\section*{Mittag-Leffler relaxation and the Cole--Cole law}

\paragraph{Model and conventions.}
A coordinate $x$ without inertia sits in a harmonic well of stiffness $\kappa$, is driven by a force $f(t)$ and is coupled to a bath at temperature $T$. It obeys the generalized Langevin equation
\begin{equation}\label{gle}
\int_{-\infty}^{t}\gamma(t-t')\,\dot x(t')\,dt'=-\kappa x(t)+f(t)+\xi(t),
\qquad
\gamma(t)=\frac{\kappa\,(t/\tau)^{-a}}{\Gamma(1-a)},
\end{equation}
with $0<a<1$ and $\tau>0$. The noise is stationary, with zero mean and $\langle\xi(t)\xi(t')\rangle=k_BT\,\gamma(|t-t'|)$. Linearity, absence of inertia and the power-law kernel are the premises of all that follows.

The Laplace transform is $\tilde g(s)=\int_0^\infty g(t)e^{-st}\,dt$. Complex powers are taken on the principal branch, $|\arg s|<\pi$. Periodic quantities vary as $e^{+i\omega t}$ with $\omega>0$, and the normalized susceptibility is written $\chi=\chi'-i\chi''$. Throughout, $z=(t/\tau)^a$.

\subsection*{Problem 1. The relaxation function in Laplace space}

A constant force $f_0$ has acted since $t=-\infty$ and is removed at $t=0$. Define $\phi(t)=\langle x(t)\rangle/\langle x(0)\rangle$ for $t\ge0$. Find $\tilde\phi(s)$.

\paragraph{Solution.}
For $t<0$ the mean is constant, $\langle x\rangle=f_0/\kappa$, so these times add nothing to the averaged memory integral. For $t>0$ the average of \eqref{gle} is
\begin{equation}\label{memory}
\int_0^t\gamma(t-t')\,\dot\phi(t')\,dt'=-\kappa\,\phi(t),\qquad \phi(0)=1 .
\end{equation}
Euler's integral gives
\begin{equation}\label{euler}
\int_0^\infty t^{\nu}e^{-st}\,dt=\Gamma(1+\nu)\,s^{-\nu-1},\qquad \nu>-1,\quad \mathrm{Re}\,s>0,
\end{equation}
hence $\tilde\gamma(s)=\kappa\tau^a s^{a-1}$. By the convolution theorem, \eqref{memory} becomes $\tau^as^{a-1}(s\tilde\phi-1)=-\tilde\phi$. Therefore
\begin{equation}\label{laplace}
\tilde\phi(s)=\frac{1}{s}\,\frac{(s\tau)^a}{1+(s\tau)^a}.
\end{equation}

\subsection*{Problem 2. The Mittag-Leffler function and short times}

Invert \eqref{laplace} as a series in $z$. To what order does $\phi$ agree with a stretched exponential?

\paragraph{Solution.}
For real $s>1/\tau$ the geometric series
\begin{equation}
\tilde\phi(s)=\sum_{n=0}^\infty(-1)^n\,\tau^{-an}s^{-an-1}
\end{equation}
converges absolutely. Invert it term by term, using \eqref{euler} with $\nu=an$:
\begin{equation}\label{ml}
\phi(t)=\sum_{n=0}^\infty\frac{(-z)^n}{\Gamma(1+an)}\equiv E_a\!\left[-(t/\tau)^a\right].
\end{equation}
This defines the Mittag-Leffler function $E_a$. The series converges for every $z$, because $\Gamma(1+an)/\Gamma(1+a+an)\to0$ as $n\to\infty$. For $a\to1$ it becomes the Debye decay $e^{-t/\tau}$.

Expanding the logarithm,
\begin{equation}
\ln\phi=-\frac{z}{\Gamma(1+a)}+\left[\frac{1}{\Gamma(1+2a)}-\frac{1}{2\,\Gamma(1+a)^2}\right]z^2+O(z^3).
\end{equation}
Thus $\phi$ agrees through first order in $z$ with the stretched exponential
\begin{equation}\label{short}
\phi_{\rm S}(t)=\exp\!\left[-\frac{(t/\tau)^a}{\Gamma(1+a)}\right],
\end{equation}
and the relative difference is $O(z^2)$ as $z\to0$.

\subsection*{Problem 3. The distribution of relaxation times}

Write $\phi$ as a superposition of exponentials $e^{-t/\tau'}$ with weight $G$ per unit $\ln\tau'$. Show that $G$ is positive and normalized, and find its quartiles.

\paragraph{Solution.}
Use the Bromwich integral for $t>0$. A zero of $1+(s\tau)^a$ would need $|\arg s|\ge\pi/a>\pi$, so \eqref{laplace} has no pole on the principal sheet. Fold the contour onto the cut along the negative real axis. The large arcs vanish by Jordan's lemma, since $\tilde\phi\sim1/s$. The small circle around the origin vanishes, since $s\tilde\phi\to0$ there. The two banks $s=re^{\pm i\pi}$ carry complex conjugate values, so
\begin{equation}
\phi(t)=-\frac1\pi\int_0^\infty \mathrm{Im}\,\tilde\phi(re^{i\pi})\,e^{-rt}\,dr .
\end{equation}
With $w=(r\tau)^a$ one has $\tilde\phi(re^{i\pi})=-r^{-1}we^{i\pi a}/(1+we^{i\pi a})$, and
\begin{equation}\label{cut}
\phi(t)=\frac{\sin\pi a}{\pi}\int_0^\infty\frac{w\,e^{-rt}}{1+2w\cos\pi a+w^2}\,\frac{dr}{r}.
\end{equation}
Put $r=1/\tau'$ and $u=\ln(\tau'/\tau)$, so that $w=e^{-au}$. Dividing numerator and denominator by $w$ gives
\begin{equation}\label{dist}
\phi(t)=\int_{-\infty}^{\infty}G\,e^{-t/\tau'}\,d\ln\tau',
\qquad
G=\frac{1}{2\pi}\,\frac{\sin\pi a}{\cosh[a\ln(\tau'/\tau)]+\cos\pi a}.
\end{equation}
For $0<a<1$, $G$ is positive and even in $u$. Hence $\phi$ falls monotonically to zero. The weight below $u$ is
\begin{equation}\label{cum}
N(u)=\frac12+\frac{1}{\pi a}\arctan\!\left[\tan\frac{\pi a}{2}\,\tanh\frac{au}{2}\right],
\end{equation}
because $dN/du=G$ and $N(-\infty)=0$. Since $N(\infty)=1$, $G$ is normalized. Since $N(0)=1/2$, the median of $\tau'$ is $\tau$. The conditions $N=1/4$ and $N=3/4$ give the quartiles $u=\mp u_q$, with
\begin{equation}\label{quart}
u_q=\frac2a\,\mathrm{artanh}\,\frac{\tan(\pi a/4)}{\tan(\pi a/2)}.
\end{equation}

\subsection*{Problem 4. Long times}

Find the leading behaviour of $\phi$ as $t\to\infty$. Does the mean of $\tau'$ exist?

\paragraph{Solution.}
Substitute $\rho=rt$ in \eqref{cut}, so that $w=\rho^a/z$:
\begin{equation}
z\,\phi(t)=\frac{\sin\pi a}{\pi}\int_0^\infty\frac{\rho^{a-1}e^{-\rho}\,d\rho}{1+2w\cos\pi a+w^2}.
\end{equation}
The denominator equals $(w+\cos\pi a)^2+\sin^2\pi a\ge\sin^2\pi a$, and it tends to $1$ at fixed $\rho$ as $z\to\infty$. By dominated convergence the integral tends to $\Gamma(a)$. The reflection formula $\Gamma(a)\Gamma(1-a)=\pi/\sin\pi a$ then gives
\begin{equation}\label{long}
\phi(t)\sim\phi_{\rm L}(t)=\frac{(t/\tau)^{-a}}{\Gamma(1-a)},\qquad t\to\infty .
\end{equation}
By \eqref{dist} the mean of $\tau'$ equals $\int_0^\infty\phi\,dt$. The tail \eqref{long} makes this integral diverge, although the median is finite.

\subsection*{Problem 5. The Cole--Cole law}

For a periodic force define $\chi$ by $\langle x\rangle=\chi(\omega)f/\kappa$. Find $\chi$, the position, height and width of the loss peak, and the curve traced in the $(\chi',\chi'')$ plane.

\paragraph{Solution.}
By linearity, a unit force switched on at $t=0$ produces the mean $(1-\phi)/\kappa$. The impulse response is therefore $-\dot\phi/\kappa$, and superposition gives
\begin{equation}\label{response}
\chi(\omega)=-\int_0^\infty\dot\phi(t)\,e^{-i\omega t}\,dt=1-i\omega\,\tilde\phi(i\omega).
\end{equation}
Inserting \eqref{laplace} yields the Cole--Cole law,
\begin{equation}\label{cc}
\chi(\omega)=\frac{1}{1+(i\omega\tau)^a}.
\end{equation}
Write $(i\omega\tau)^a=ye^{i\theta}$ with $y=(\omega\tau)^a$ and $\theta=\pi a/2$, and let $D=1+2y\cos\theta+y^2$. Then $|\chi|^2=1/D$ and
\begin{equation}\label{parts}
\chi'=\frac{1+y\cos\theta}{D},\qquad
\chi''=\frac{y\sin\theta}{D}=\frac{\sin\theta}{2\,[\cosh(a\ln\omega\tau)+\cos\theta]}.
\end{equation}
The loss is even in $\ln\omega\tau$. Its wings go as $(\omega\tau)^{a}\sin\theta$ at low frequency and $(\omega\tau)^{-a}\sin\theta$ at high frequency. It peaks at $\omega\tau=1$, where
\begin{equation}\label{peak}
\chi''_{\max}=\frac{\sin\theta}{2(1+\cos\theta)}=\frac12\tan\frac{\pi a}{4}.
\end{equation}
Half of this height is reached where $\cosh(a\ln\omega\tau)=2+\cos\theta$. The full width at half maximum, in decades of frequency, is
\begin{equation}\label{width}
W=\frac{2}{a\ln10}\,\mathrm{arcosh}\!\left(2+\cos\frac{\pi a}{2}\right).
\end{equation}
Both $1/a$ and the arcosh decrease with $a$. So $W$ falls monotonically from infinity at $a\to0$ to the Debye width of 1.14 decades at $a\to1$, and any larger width fixes a unique $a$.

Finally, \eqref{parts} gives $\chi'^2+\chi''^2=\chi'-\chi''\cot\theta$. Completing the squares,
\begin{equation}
\left(\chi'-\tfrac12\right)^2+\left(\chi''+\tfrac12\cot\theta\right)^2=\frac{1}{4\sin^2\theta}.
\end{equation}
The curve is a circular arc from $(1,0)$ to $(0,0)$, with its centre below the $\chi'$ axis.

\subsection*{Problem 6. Equilibrium fluctuations}

For $f=0$, find the spectrum $S_x(\omega)=\int_{-\infty}^\infty C(t)e^{-i\omega t}\,dt$ of the stationary correlation $C(t)=\langle x(t)x(0)\rangle$. Relate $C$ to $\phi$.

\paragraph{Solution.}
The noise spectrum is
\begin{equation}
S_\xi(\omega)=2k_BT\,\mathrm{Re}\,\tilde\gamma(i\omega)=\frac{2k_BT\kappa}{\omega}\,y\sin\theta .
\end{equation}
The noise enters \eqref{gle} as a force, so $S_x=|\chi|^2S_\xi/\kappa^2$. With \eqref{parts},
\begin{equation}
S_x(\omega)=\frac{2k_BT}{\kappa}\,\frac{\chi''(\omega)}{\omega},
\end{equation}
which is the classical fluctuation--dissipation theorem. By \eqref{response}, $\chi''/\omega=\int_0^\infty\phi(t)\cos\omega t\,dt$. Hence $S_x$ is the Fourier transform of
\begin{equation}
C(t)=\frac{k_BT}{\kappa}\,E_a\!\left[-(|t|/\tau)^a\right].
\end{equation}
Fluctuations decay by the same law as the prepared mean, and $C(0)=k_BT/\kappa$ is the equipartition value.

\subsection*{Problem 7. Secondary relaxation in a model supercooled alcohol}

Model a supercooled small alcohol as follows. The part $x$ of the dipole moment that belongs to the secondary relaxation obeys \eqref{gle}, with $f$ the macroscopic electric field. Slower processes are taken as frozen, and faster ones add a real constant $\varepsilon_\infty$ to the relative permittivity. For a volume $V$, setting $1/\kappa=\varepsilon_0\Delta\varepsilon\,V$ gives
\begin{equation}
\varepsilon(\omega)=\varepsilon'-i\varepsilon''=\varepsilon_\infty+\frac{\Delta\varepsilon}{1+(i\omega\tau)^a}.
\end{equation}
At $T=110$~K assume a loss peak at the frequency $\nu_p=100$~Hz, with height $\varepsilon''_{\max}=0.06$ and width $W=4$ decades. These are assumed parameters, and the results belong to the model.

\begin{enumerate}
\item[(a)] Find $a$, $\tau$ and $\Delta\varepsilon$.
\item[(b)] A static field is switched off. Compare $\phi$ with its two limiting forms, and estimate when the fraction $p=0.01$ of the secondary polarization remains.
\item[(c)] Read $G$ as the weight of independent Debye elements with $\tau'=\tau_0e^{U/k_BT}$ and an assumed common prefactor $\tau_0=0.1$~ps. Find the median and the quartiles of the barrier $U$, and the weight that falls at $U<0$.
\end{enumerate}

\paragraph{Solution.}
(a) Solving \eqref{width} numerically gives $a=0.370$. The peak position gives $\tau=1/(2\pi\nu_p)=1.59$~ms. By \eqref{peak}, $\chi''_{\max}=0.149$, so
\begin{equation}
\Delta\varepsilon=\frac{2\,\varepsilon''_{\max}}{\tan(\pi a/4)}=0.402.
\end{equation}
A Debye peak of the same height would have the strength $2\varepsilon''_{\max}=0.12$.

(b) Quadrature of \eqref{dist} gives $\phi$; the limiting forms are \eqref{short} and \eqref{long}.
\begin{center}
\begin{tabular}{rrrr}
\hline
$\log_{10}(t/\tau)$ & $\phi$ & $\phi_{\rm S}$ & $\phi_{\rm L}$\\
\hline
$-4$ & $0.9639$ & $0.9634$ & $21.1683$\\
$-2$ & $0.8264$ & $0.8148$ & $3.8559$\\
$0$ & $0.4465$ & $0.3248$ & $0.7024$\\
$2$ & $0.1180$ & $0.0021$ & $0.1279$\\
$4$ & $0.0230$ & $0$ & $0.0233$\\
\hline
\end{tabular}
\end{center}
In the first row $\phi_{\rm S}$ lies $0.050$\,\% below $\phi$. In the last row $\phi_{\rm L}$ lies $1.4$\,\% above $\phi$. Setting $\phi_{\rm L}=p$ gives the estimate
\begin{equation}
t_p=\tau\,[\,p\,\Gamma(1-a)\,]^{-1/a}=160\ \mathrm{s}.
\end{equation}
At this time the full integral \eqref{dist} has the value $0.00994$. A Debye process with the same peak frequency reaches $p$ after $\tau\ln(1/p)=7.33$~ms.

The relaxation function $\phi$, computed from \eqref{dist} for $a=0.370$, is plotted against $t/\tau$ on logarithmic axes together with its two limiting forms. It follows the stretched exponential $\phi_{\rm S}$ at short times and approaches the power law $\phi_{\rm L}$ from below at long times, where $\phi_{\rm S}$ falls far too fast. The crossover spreads over several decades around $t=\tau$, where neither form is accurate.

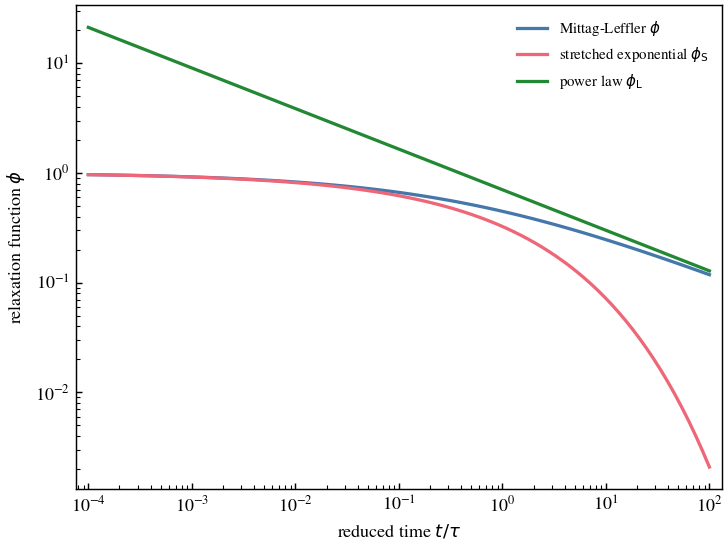

(c) The barrier is linear in $u$: $U=U_0+k_BT\,u$. Its median is
\begin{equation}
U_0=k_BT\ln(\tau/\tau_0)=223\ \mathrm{meV}.
\end{equation}
Equation \eqref{quart} gives $u_q=2.66$. Half of the relaxation strength therefore lies between the barriers $U_0\mp k_BTu_q$, that is, between $197$ and $248$~meV. Negative $U$ corresponds to $\tau'<\tau_0$, and by \eqref{cum} it carries the weight $N[\ln(\tau_0/\tau)]=0.013$\,\%. The remaining weight of the model's Cole--Cole peak is represented by activated processes over positive barriers, distributed symmetrically about $U_0$ with density $G/k_BT$ per unit energy.